Student: A pass-fail defect monitor cannot tell one fault from five. If I make it small, nearly every copy passes, and if I make it large, nearly every copy fails. Which size measures the defect density best, and best in what sense?

Lecturer: Best will mean the least relative variance of the extracted density, in the limit of many monitors, with their number held fixed while their size is varied. We need four premises.

Premise 1. Defect centres fall on a monitor of footprint area G as a uniform Poisson process. Their density D > 0 per unit area is the same for every monitor, so the number of defects on one monitor is Poisson with mean DG.

Premise 2. Each defect has a size drawn independently from one fixed distribution. Whether it causes a fault is decided by its own size and position, regardless of other defects. The critical area A is the area of the set of centre positions at which a defect causes a fault, averaged over the size distribution. We take A as known and adjustable through G.

Premise 3. The test makes no errors. A monitor passes if it has no fault and fails if it has one or more.

Premise 4. There are N monitors, one per site. They have the same A and are statistically independent.

Angle brackets will denote a mean, Var a variance, ln the natural logarithm and C(n, j) a binomial coefficient.

Student: You assumed that the defects are Poisson, but the test responds to faults. Why should the faults be Poisson too?

Lecturer: By Premises 1 and 2, each defect is a fault with probability θ = A/G, independently of the others. Given n defects, the probability of j faults is C(n, j) θʲ (1 − θ)ⁿ⁻ʲ. Multiply this by the Poisson probability exp(−DG) (DG)ⁿ/n! and sum over n ≥ j. The factors n! cancel, and with i = n − j the sum becomes

P(j) = exp(−DG) [(DGθ)ʲ/j!] Σᵢ [DG(1 − θ)]ⁱ/i!,

where i runs from 0 to infinity. The remaining series is exp[DG(1 − θ)]. Since DGθ = DA,

P(j) = exp(−m) mʲ/j!, with m = DA.   (1)

The faults are therefore Poisson with mean m. By Premise 3 the monitor yield Y, which is the probability of passing, is the term j = 0:

Y = exp(−m).   (2)

Student: But I do not observe Y. I observe a list of passes and fails.

Lecturer: Let K be the number of passes in that list. By Premise 4, the probability of one particular list is

L = Yᴷ (1 − Y)ᴺ⁻ᴷ.   (3)

There are C(N, K) lists with the same K, so K is binomial. Each monitor contributes to K a variable that is 1 with probability Y and 0 otherwise. That variable equals its own square, so its mean is Y and its variance is Y − Y². Means add, and so do the variances of independent variables. For the observed yield Ŷ = K/N this gives

⟨Ŷ⟩ = Y, Var Ŷ = Y(1 − Y)/N.   (4)

To extract the density, choose the value that makes the observed list most probable. Differentiating the logarithm of (3),

d(ln L)/dY = K/Y − (N − K)/(1 − Y) = (K − NY)/[Y(1 − Y)].   (5)

For 0 < K < N this is positive below Y = K/N and negative above it, so L is greatest at Y = Ŷ. Inverting (2) gives the maximum-likelihood estimate

D̂ = −(ln Ŷ)/A.   (6)

For K = N we use the same formula, which returns zero.

Student: And for K = 0 it returns infinity. That outcome has a positive probability for every N, so your estimate has no finite variance. What are we going to minimise?

Lecturer: The variance of its limiting distribution, and that is what the words large-sample variance will mean. Assign to D̂ any fixed finite value when K = 0. That event has probability (1 − Y)ᴺ, which tends to zero as N grows at fixed m, so the value assigned has no effect on the limiting distribution.

For K ≥ 1, apply the mean value theorem to the logarithm:

ln Ŷ − ln Y = (Ŷ − Y)/ξ,

where ξ lies between Ŷ and Y. Equations (2) and (6) give D̂ − D = −(ln Ŷ − ln Y)/A. Divide by D and multiply by √N:

√N (D̂ − D)/D = −√N (Ŷ − Y)/(mξ).   (7)

Student: Now there is a random ξ in the denominator. You cannot just replace it with Y.

Lecturer: The replacement takes three steps. First, Chebyshev's inequality and (4) bound the probability that |Ŷ − Y| exceeds any ε > 0 by Y(1 − Y)/(Nε²), which tends to zero. Because ξ is trapped between Ŷ and Y, it converges in probability to Y.

Second, Ŷ is the mean of N independent, identically distributed variables of finite variance. By the central limit theorem, √N (Ŷ − Y) tends in distribution to a normal variable of mean zero and variance Y(1 − Y).

Third, Slutsky's theorem says that if a numerator converges in distribution and a denominator converges in probability to a nonzero constant, the ratio converges in distribution to the limiting numerator divided by that constant. Here the constant is mY. The left side of (7) thus tends to a normal variable of mean zero and variance

f(m) = Y(1 − Y)/(mY)² = (1/Y − 1)/m² = [exp(m) − 1]/m².   (8)

The large-sample relative variance of the extracted density is therefore

v = f(m)/N = [exp(m) − 1]/(Nm²),   (9)

and the corresponding relative standard deviation is √v. At given D and N, choosing A is the same as choosing m, so our task is to minimise f over m > 0.

Student: Before differentiating, how do I know that there is a minimum at all?

Lecturer: Look at the two ends. As m tends to zero, [exp(m) − 1]/m tends to 1, so f diverges as 1/m. In that limit v behaves as 1/(Nm), the reciprocal of the expected number of faults on all the monitors together. At the other end, the exponential series has positive terms, so exp(m) − 1 > m³/6 and f > m/6, which also grows without bound. A continuous function that diverges at both ends has a minimum between them.

To find it, differentiate (8):

f′(m) = [m exp(m) − 2 exp(m) + 2]/m³ = exp(m) g(m)/m³,   (10)

where g(m) = m − 2 + 2 exp(−m). The factor exp(m)/m³ is positive, so f′ has the sign of g. A stationary point must satisfy

m = 2[1 − exp(−m)].   (11)

Student: That is solved by m = 0, which is no monitor. And a transcendental equation could have several other roots.

Lecturer: The shape of g settles both points. We have g(0) = 0 and g′(m) = 1 − 2 exp(−m), which is negative for m < ln 2 and positive for m > ln 2. So g first falls from zero to a negative minimum and then rises strictly, and it can cross zero at most once for m > 0. Since g(1) = 2/e − 1 is negative and g(2) = 2 exp(−2) is positive, it does cross, between 1 and 2. Call that root m*. The function f decreases for 0 < m < m* and increases for m > m*, so m* is its unique global minimum.

For a closed form, write (11) as m − 2 = −2 exp(−m) and multiply by exp(m − 2):

(m − 2) exp(m − 2) = −2 exp(−2).

The Lambert function W(z) is defined by W exp(W) = z, and its principal branch W₀ is the real solution with W ≥ −1. Your root m = 0 has m − 2 = −2 and belongs to the other real branch. Our root has m* − 2 > −1, so

m* = 2 + W₀(−2 exp(−2)) = 1.594.   (12)

Equation (11) also says that exp(−m*) = 1 − m*/2. The optimal critical area and the yield at that area are

A* = m*/D, Y* = 1 − m*/2 = 0.203.   (13)

Finally, exp(m*) − 1 = 2/(2 − m*) − 1 = m*/(2 − m*). Substituting in (9) gives the least relative variance,

v* = 1/[N m*(2 − m*)] = 1.544/N.   (14)

The best monitor has a yield of 20.3 percent, whatever the values of D and N.

Student: So most of my monitors should fail. I would have chosen a yield of one half, where pass and fail are equally likely. Or else I would have chosen the point where the yield responds most strongly to a fractional change in D.

Lecturer: Each of those choices looks at one of two factors. The response of the yield to a fractional change in density is dY/d(ln D) = −mY. The scatter of the observed yield is √[Y(1 − Y)/N]. By (8) and (9), √v is the scatter divided by the magnitude of the response.

Your first choice, Y = 1/2 or m = ln 2, is where the scatter is greatest. It gives f = 1/(ln 2)² = 2.081. Your second choice maximises m exp(−m), whose derivative (1 − m) exp(−m) vanishes at m = 1. It gives f = e − 1 = 1.718. At m = 1 the response is stationary, but the yield is already below one half, so the scatter is still falling as m increases. Their ratio must then be falling too, and (10) confirms it: f′(1) = 2 − e is negative. Both of your values exceed f(m*) = 1.544.

Student: You have optimised the area for one particular estimate. A cleverer way of processing the same list might have a smaller variance and prefer another area.

Lecturer: Then let us bound them all. Define the score U = d(ln L)/dD. From (2), dY/dD = −AY, and the chain rule applied to (5) gives

U = −A(K − NY)/(1 − Y).

Its mean is zero because ⟨K⟩ = NY. Its variance, the Fisher information J, follows from Var K = NY(1 − Y):

J = NA²Y/(1 − Y) = NA²/[exp(m) − 1].   (15)

Now let T be any estimate that assigns a finite number to each list. Its mean is the sum of TL over the 2ᴺ possible lists. This is a finite sum, so we may differentiate it term by term, using dL/dD = LU:

d⟨T⟩/dD = ⟨TU⟩.

Because ⟨U⟩ = 0, the right side is the covariance of T and U. By the Cauchy–Schwarz inequality its square is at most J Var T. From (15), D²J = Nm²/[exp(m) − 1] = N/f(m), and therefore

(Var T)/D² ≥ (d⟨T⟩/dD)² f(m)/N.   (16)

This is the Cramér–Rao inequality for our monitors, and it holds at every N. An estimate whose mean follows the true density with unit slope cannot have a relative variance below (9), and so cannot get below (14) at any area. To get under the bound f(m)/N, an estimate must have a mean that responds to D with a slope of magnitude less than one.

Student: There is still a circle in the argument. To choose A* = m*/D, I need the density that I am trying to measure.

Lecturer: You need a planning value, say D₀. Build the monitor with A = m*/D₀, and let r = D/D₀ be the ratio of the true density to the planning value. The monitor then works at m = rm*. The estimate (6) contains the known A and the observed yield, so by (7) it still converges to D. What changes is the variance, by the factor

ρ(r) = f(rm*)/f(m*) = [exp(rm*) − 1]/(r²[exp(m*) − 1]).   (17)

Suppose your planning value is wrong by a factor of two. For r = 2 the numerator is a difference of squares, [exp(m*) − 1][exp(m*) + 1]. For r = 1/2 the bracket in the denominator factorises in the same way, with m*/2 in place of m*. Hence

ρ(2) = [exp(m*) + 1]/4 = 1.48,

ρ(1/2) = 4/[exp(m*/2) + 1] = 1.24.

Since f falls to its minimum and then rises, its largest value on an interval lies at an end. For any r between 1/2 and 2, the variance is thus at most 1.48 times the optimum, and the standard deviation is at most 22 percent above the optimum.

Student: But large monitors cost area. Suppose I cut each of your optimal monitors into two halves and test the halves separately. I can still tell whether the whole would have passed, so I have lost nothing. How can the original size be optimal?

Lecturer: You have doubled N, and (12) was derived at fixed N. Let us solve your problem as well. Fix the total critical area S = NA and let the number of monitors vary, while staying in the large-sample limit. Then N = DS/m, and (9) becomes

v = [exp(m) − 1]/(mDS) = (1 + m/2 + m²/6 + …)/(DS).   (18)

Every coefficient of the series is positive, so v increases with m, and at fixed S each subdivision lowers it. As m tends to zero, v approaches 1/(DS). That is the relative variance you would get by counting every fault, since the total count is Poisson with mean and variance both equal to DS. At m*, the factor [exp(m) − 1]/m equals 1/(2 − m*) = 2.46. This is the price in variance of recording pass or fail on monitors of that size instead of counting the faults on the same area.

Only the curve for a fixed number of sites has a minimum, a shallow one of height 1.544 at m* = 1.594. The plot shows the large-sample relative variance against m at a given density, as Nv from (9) with N held fixed and as DSv from (18) with S held fixed. Going from m* to your half-yield design at m = ln 2 takes you up the first curve but down the second, which keeps falling towards the counting limit of 1 as the monitors shrink.

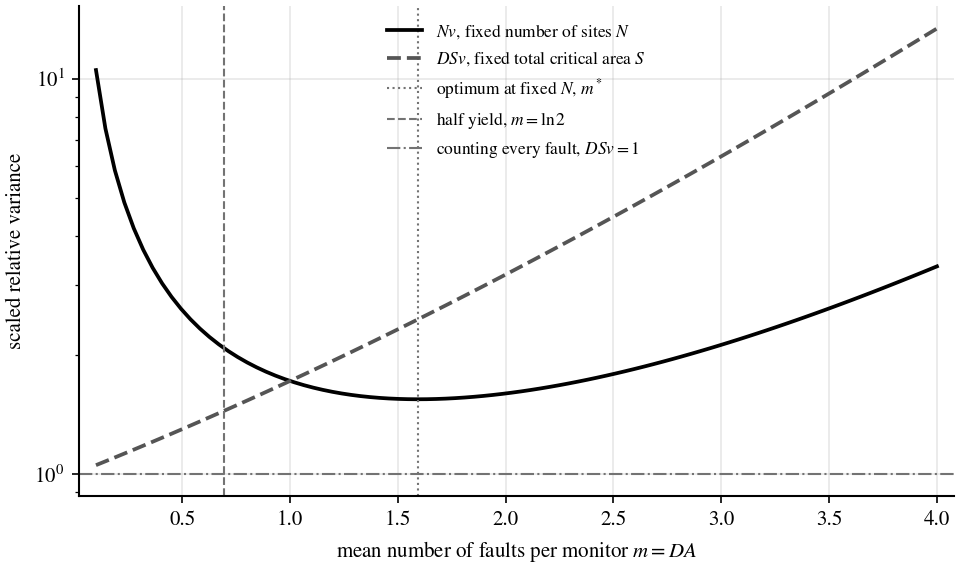

So m* answers the question in which the number of tested sites is the constraint. If the number is fixed and each monitor is also limited to a critical area below A*, take the largest area allowed, because f decreases all the way up to m*. Equations (12) to (14) rest on Premises 1 to 4, on fixed N, and on the large-sample meaning that we gave to the variance.

Student: A critical area is not something I can draw, though. I draw lines and spaces. How does A become a footprint for a copper comb?

Lecturer: Take a model comb made of two interleaved sets of Cu fingers, tested for a short between the sets. The lines have width w and spacing s, so the pitch is p = w + s. Treat the pattern as periodic parallel lines over the whole footprint, with no edge corrections. Let the defects be conducting discs of diameter x, and count a disc as a fault if it touches two neighbouring lines. Assume the normalised size distribution

h(x) = 2x₀²/x³ for x ≥ x₀,

with no discs smaller than x₀ and with x₀ ≤ s. The density D counts all these discs.

A disc with x < s cannot span a gap. A larger disc spans a gap when its centre lies within (x − s)/2 of the midline of that gap, which defines a band of width x − s. There is one such band per pitch, so the fraction of centre positions that give a short is (x − s)/p. The bands merge at the diameter b = s + p, and beyond it the fraction is 1. Averaging over sizes,

θ = ∫ from s to b of [(x − s)/p] h(x) dx + ∫ from b to ∞ of h(x) dx.

An antiderivative of 2(x − s)/x³ is −2/x + s/x². Its change from s to b is 1/s − 2/b + s/b² = (b − s)²/(sb²) = p²/(sb²). The first integral is therefore x₀²p/(sb²). The second is x₀²/b². Adding them and using p + s = b,

θ = x₀²/(sb) = x₀²/[s(2s + w)].   (19)

The footprint to draw is G* = A*/θ.

Student: Then put in numbers. I have 300 sites, and the density is 0.5 cm⁻².

Lecturer: For the model comb, assume the round values w = 50 nm, s = 50 nm and x₀ = 50 nm. Equation (13) gives the optimal critical area, which does not depend on these three assumptions:

A* = m*/D = 3.19 cm².

Equation (19) gives θ = 0.333, so the model comb needs a footprint of G* = 9.56 cm² per site.

The expected number of passing combs is NY* = 61.0, with a standard deviation of √[NY*(1 − Y*)] = 6.97. By (14), the large-sample relative standard deviation of the extracted density is √v* = 7.17 percent, which is 0.036 cm⁻².

Your half-yield design would have a critical area of (ln 2)/D = 1.39 cm² and a relative standard deviation of 8.33 percent on the same sites. By (9) it would need 405 sites to match the optimum. Those sites would hold 561 cm² of critical area against 956 cm² for the optimal design, so your design uses more sites and less area, as (18) requires.

Student: Those figures come from a limit of infinite N, and I have 300 sites. Does the limit describe my experiment?

Lecturer: We can sum over the binomial distribution directly. At the optimum, the probability that every comb fails is (1 − Y*)ᴺ = 2.6 × 10⁻³⁰. Set that outcome aside, and give each K from 1 to N the weight

C(N, K) (Y*)ᴷ (1 − Y*)ᴺ⁻ᴷ/[1 − (1 − Y*)ᴺ].

By (6), the relative error of the estimate for that outcome is −ln(K/N)/m* − 1. The weighted mean of this error, which is the relative bias, is 0.42 percent. Its weighted root mean square is 7.27 percent, against 7.17 percent from the large-sample formula. With 300 combs of critical area 3.19 cm² each, you therefore measure the density of 0.5 cm⁻² with a root-mean-square error of 0.036 cm⁻².